An insulating film full of tiny holes is a mess of electric fields: every grain of solid and every pore distorts the field felt by its neighbours. One way to calculate the film's permittivity, its overall response to a field, is to replace all those neighbours by a smooth, uniform medium and treat each grain and pore alone inside it. But what permittivity should that imaginary medium have? Here is what happens when the choice is turned like a dial, from air to solid.

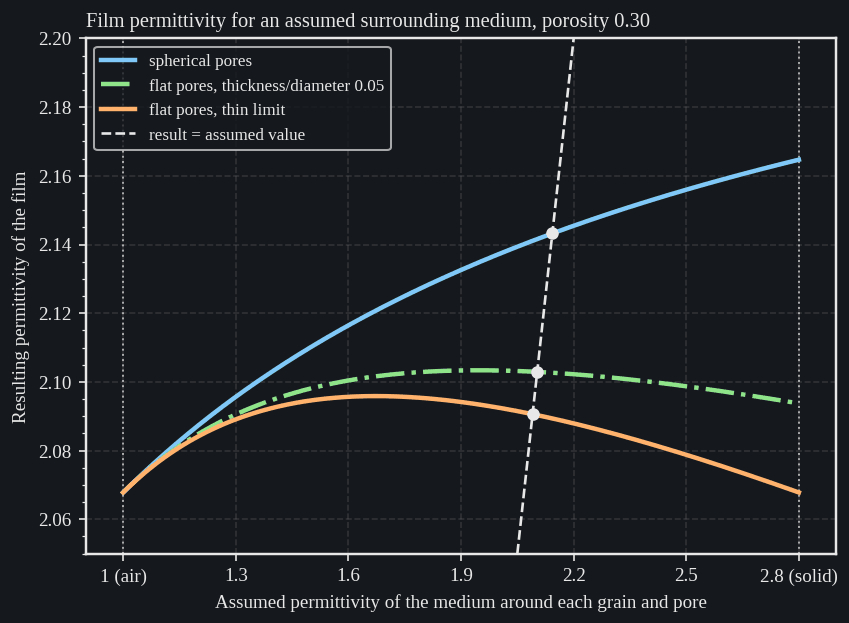

The film is a model: 70% solid with permittivity 2.8, and 30% empty pores with permittivity 1. The grains are always treated as spheres. The pores are either spheres or randomly oriented flat discs, a hypothetical shape chosen to show what geometry can do.

For each dial position the recipe has two steps. First, work out the field inside a lone grain and a lone pore. Then average the two permittivities, giving each material a weight equal to its volume share times the field inside it. More field in the pores pulls the result towards 1; more field in the grains pulls it towards 2.8.

**Turning the dial**

Start at the left edge, where all three curves meet. A pore of permittivity 1 surrounded by a medium of permittivity 1 has no electrical boundary. Its shape cannot matter, because the field cannot tell that it is there. At this setting, the method is blind to the very thing we might want to study.

Move right and the shapes separate. The blue curve keeps climbing, but the orange one, for extremely thin pores, turns over and comes back down to the height at which it began. Someone who tested the method only with air and with solid would get the same answer twice and might conclude that the dial does nothing. The hump between them says otherwise.

Why a hump? As the assumed permittivity $u$ rises, the fields in both the grains and the flat pores grow, relative to the field applied far away. At first the grains gain faster in proportion, so the result rises. Later their gain levels off, while the field in pores lying face-on to it keeps growing in step with $u$. The pores then gain weight faster, and the result falls.

There is a hidden symmetry in this contest. For thin pores, the field in a pore, averaged over orientations, divided by the field in a grain is

$$
\frac{6.8+2\left(u+2.8/u\right)}{9}.
$$

Replace $u$ by $2.8/u$ and nothing changes. Every setting therefore has a partner that gives the same film. Try 1.4 and 2.0 on the orange curve: their product is 2.8, and their heights match. Air and solid are simply the outermost pair. At the summit, a setting is its own partner. Read the summit's horizontal position, square it, and you should recover the permittivity of the solid, within reading accuracy.

**Letting the method choose**

One setting has a special claim. If the imaginary medium stands for the film, it should have the film's own permittivity. The white dashed line marks every place where the result equals the assumption, and each dot is a solution that meets this demand.

Finding a dot takes little work. Guess a medium, calculate the film, use the answer as the next guess, and repeat. For spherical pores, start with solid: the right end of the blue curve gives about 2.165. Put that number back on the horizontal axis and you land just to the right of the blue curve's dot. One more reading brings you almost onto it.

The speed comes from the curve's slope. Between 1.9 and 2.5, the blue curve rises from about 2.133 to 2.156, a slope of $0.023/0.6\approx0.04$. Near the dot, each round therefore leaves only about one twenty-fifth of the previous error. The dashed line looks steep only because the vertical scale is stretched; its true slope is 1.

The orange curve adds a twist. Start from air or from solid, and the first answer is identical, so every later step is identical too. And because this curve slopes downwards at its dot, successive guesses land on alternate sides of the solution instead of approaching from one side.

**What the pore shape does**

The other setting is pore thickness. The green curve gives the discs a thickness of 5% of their diameter. That is enough to break the symmetry: its two ends no longer match. Compare the three dots, and this small thickness has already used up roughly a quarter of the difference between very thin pores and spheres.

The dial also controls how much shape appears to matter. With solid as the surroundings, the gap between blue and orange is about 0.10. At the dots, it is only about half that. The order survives, with flat pores giving the lower permittivity, but the size of their advantage depends on the averaging rule.

Matching the medium to the film makes the calculation consistent, not exact. Randomly placed discs this thin would often cut through one another at 30% porosity, and a method that treats each pore alone cannot follow the connected spaces they form.